Dear colleague,

The false origin of a dark electronic state has different strengths in absorption and emission, and the coupling decides which is larger. Take a ground state $0$, a dark state $1$ and a bright state $2$, with $\Delta=E_2-E_1>0$. These diabatic states share one harmonic mode with quantum $w=\hbar\omega_u$ and coordinate $Q=(a+a^\dagger)/\sqrt2$. A coupling energy $\lambda>0$ mixes the excited pair:
\begin{equation}
H=w\,a^\dagger a+E_1|1\rangle\langle1|+E_2|2\rangle\langle2|+\lambda Q\,\bigl(|1\rangle\langle2|+|2\rangle\langle1|\bigr).
\end{equation}
The transition dipole from $0$ is zero for state $1$ and a constant $\mu_2$ for state $2$. Write $|j,n\rangle$ for state $j$ with $n$ quanta. Absorption starts from $|0,0\rangle$, emission from the level that grows out of $|1,0\rangle$. By intensity I mean the squared transition dipole in units of $\mu_2^2$, so remove the photon-frequency factors from your spectra.

Being dimensionless, intensities depend on the three energies through two ratios,
\begin{equation}
\epsilon=\frac{w}{\Delta},\qquad g=\frac{\lambda}{\sqrt2\,\Delta}.
\end{equation}
Measure energies from $E_1$ in units of $\Delta$. Then $H$ splits into two tridiagonal chains, each with couplings $g,\sqrt2g,\dots$ Absorption reaches $|2,0\rangle,|1,1\rangle,|2,2\rangle,\dots$, with diagonal $1,\epsilon,1+2\epsilon,\dots$ Emission starts in $|1,0\rangle,|2,1\rangle,|1,2\rangle,\dots$, with diagonal $0,1+\epsilon,2\epsilon,\dots$

The false-origin intensity in absorption, $I_a$, is the weight of $|2,0\rangle$ in the level growing out of $|1,1\rangle$. Its emission partner $I_e$, ending on $|0,1\rangle$, is the weight of $|2,1\rangle$ in the emitting level. By completeness the weights of $|2,0\rangle$ in all levels add to one: the summed absorption stays $\mu_2^2$ at any coupling.

For small $g$ and $\epsilon\ne1$, first-order mixing gives the intensities and the leading value $R_0$ of the asymmetry $R=I_a/I_e$:
\begin{equation}\label{lead}
I_a\simeq\frac{\lambda^2/2}{(\Delta-w)^2},\qquad I_e\simeq\frac{\lambda^2/2}{(\Delta+w)^2},\qquad R_0=\left(\frac{\Delta+w}{\Delta-w}\right)^2.
\end{equation}
At second order the two levels lie at $e_a=\epsilon-g^2/(1-\epsilon)-2g^2/(1+\epsilon)$ and $e_e=-g^2/(1+\epsilon)$. Their bright amplitudes, relative to the dark parent, become $-g/(1-e_a)$ and $-g/(1+\epsilon-e_e-g^2/\epsilon)$, the last term coming from $|1,2\rangle$. Squaring, and dividing by the squared norms $1+g^2/(1-\epsilon)^2+2g^2/(1+\epsilon)^2$ and $1+g^2/(1+\epsilon)^2$, gives through order $g^4$
\begin{equation}\label{abs}
I_a=\frac{g^2}{(1-\epsilon)^2}\left[1-\frac{3g^2}{(1-\epsilon)^2}-\frac{4g^2}{1-\epsilon^2}-\frac{2g^2}{(1+\epsilon)^2}\right],
\end{equation}
\begin{equation}\label{em}
I_e=\frac{g^2}{(1+\epsilon)^2}\left[1+\frac{2g^2}{\epsilon(1+\epsilon)}-\frac{3g^2}{(1+\epsilon)^2}\right].
\end{equation}
Equation~\eqref{lead} requires the corrections in both brackets to be small.

For a slow mode, $\epsilon\ll1$, Eq.~\eqref{lead} becomes $I_{a,e}\simeq g^2(1\pm2\epsilon)$, with the upper sign for absorption, and $R_0\simeq1+4\epsilon$. The common term $g^2$ is the Herzberg--Teller intensity, produced by the adiabatic dipole $-\mu_2\lambda Q/\Delta$; the relative term $\pm2\epsilon$ is its non-adiabatic correction.

For a fast mode, $\epsilon\gg1$, we get $I_{a,e}\simeq(\lambda^2/2w^2)(1\pm2/\epsilon)$ and $R_0\simeq1+4/\epsilon$, so mirror symmetry returns. Both brackets tend to $1-g^2/\epsilon^2$, and weak coupling now means $\lambda\ll w$.

Between these limits $|1,1\rangle$ meets $|2,0\rangle$. Put $\delta=|1-\epsilon|$ and let $g\to0$ at fixed $\delta/g$. Diagonalising that pair gives
\begin{equation}
I_a=\frac12\left(1-\frac{\delta}{\sqrt{\delta^2+4g^2}}\right).
\end{equation}
This is $(g/\delta)^2(1-3g^2/\delta^2)$ for $\delta\gg g$ and $1/2-\delta/4g$ for $\delta\ll g$. The pole of Eq.~\eqref{lead} thus gives way to an equal doublet, with the crossover at $\delta=2g$, or $|\Delta-w|=\sqrt2\,\lambda$.

To reach stronger coupling, let $\epsilon\to0$ at fixed
\begin{equation}
\kappa=\frac{4g^2}{\epsilon}=\frac{2\lambda^2}{w\Delta}.
\end{equation}
The motion then follows the lower adiabatic surface, which up to a constant is
\begin{equation}
V(Q)=\tfrac12wQ^2-\sqrt{\Delta^2/4+\lambda^2Q^2},\qquad V''(0)=w(1-\kappa).
\end{equation}
For $\kappa<1$ the vibrational quantum softens to $sw$, with $s=\sqrt{1-\kappa}$. Integrating the Herzberg--Teller dipole between the oscillator functions of the two frequencies gives
\begin{equation}
I_a=\frac{8g^2s^{3/2}}{(1+s)^3},\qquad I_e=\frac{8g^2s^{1/2}}{(1+s)^3},\qquad R=s.
\end{equation}
Softening therefore favours emission.

Beyond $\kappa=1$, that is $\lambda_c=\sqrt{w\Delta/2}$, the surface has two minima, where the square root in $V$ equals $\kappa\Delta/2$. The emitting level concentrates there. Its summed emission is the weight of state $2$ at those minima,
\begin{equation}
\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+4\lambda^2Q^2}}\right)=\frac12\left(1-\frac1\kappa\right),
\end{equation}
which saturates at half the summed absorption for large coupling.

When both $\epsilon$ and $\kappa$ are small, the ratio of Eqs.~\eqref{abs} and \eqref{em} contains the two competing effects:
\begin{equation}\label{comp}
R\simeq1+4\epsilon-\frac\kappa2=1+\frac{4w}{\Delta}\left(1-\frac{\lambda^2}{4w^2}\right).
\end{equation}
To this order the asymmetry reverses at $\lambda=2w$, whatever the gap. Reading $\Delta$ from $R_0$ consequently needs $\lambda\ll2w$, a stricter condition than $g\ll1$.

You can separate the two terms by their mass dependence. For mode mass $M$, force constant $k$ and coupling $f$ per unit displacement, $w=\hbar\sqrt{k/M}$ and $\lambda=f\sqrt{w/k}$, so $\kappa=2f^2/k\Delta$. An isotopic substitution that changes $M$ alone scales $4\epsilon$ as $M^{-1/2}$ and leaves $\kappa$ fixed.

For the $n$--$\pi^*$ band of acetone I take a model with the $n\pi^*$ state as state $1$, assumed values $\Delta=$ 4 eV and $w=$ 0.1 eV, and four assumed couplings; the numbers below belong to this model. It has $\epsilon=$ 0.025 and $R_0=$ 1.105, an estimated reversal at $2w=$ 0.20 eV, and $\lambda_c=$ 0.447 eV. Diagonalising chains of 24 states gives:

\begin{center}
\begin{tabular}{cccccc}
$\lambda$ (eV) & $\kappa$ & $10^4I_a$ & $10^4I_e$ & $R$ & Eq.~\eqref{comp}\\
\hline
0.05 & 0.0125 & 0.821 & 0.748 & 1.098 & 1.094\\
0.1 & 0.0500 & 3.28 & 3.05 & 1.076 & 1.075\\
0.2 & 0.200 & 12.9 & 13.1 & 0.984 & 1.000\\
0.3 & 0.450 & 27.9 & 34.2 & 0.816 & 0.875
\end{tabular}
\end{center}

The asymmetry reverses between the second and third rows, while the surface still has a single well. In the second row the false origin holds less than a thousandth of the summed absorption, yet equating $R$ with $R_0$ would give you a gap $w(\sqrt R+1)/(\sqrt R-1)=$ 5.5 eV instead of 4 eV.

The asymmetry falls from $R_0$ as the coupling grows and passes through one just below $\lambda=2w$, as you see in the plot of $R$ from the diagonalised chains at fixed $\Delta=$ 4 eV and $w=$ 0.1 eV. Equation~\eqref{comp} follows this curve at weak coupling but underestimates the fall beyond the reversal. Softening alone, $R=s$, shows the steepening fall but lacks the non-adiabatic term that lifts $R$ above one at small $\lambda$.

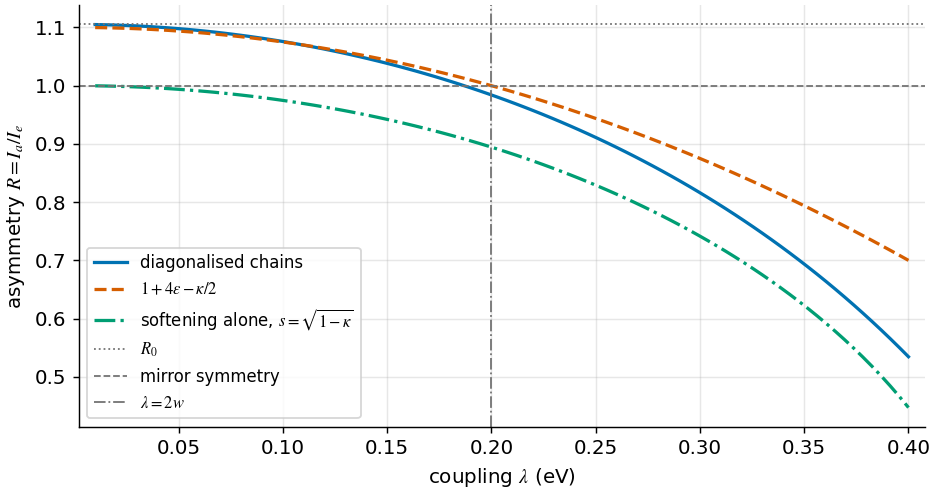

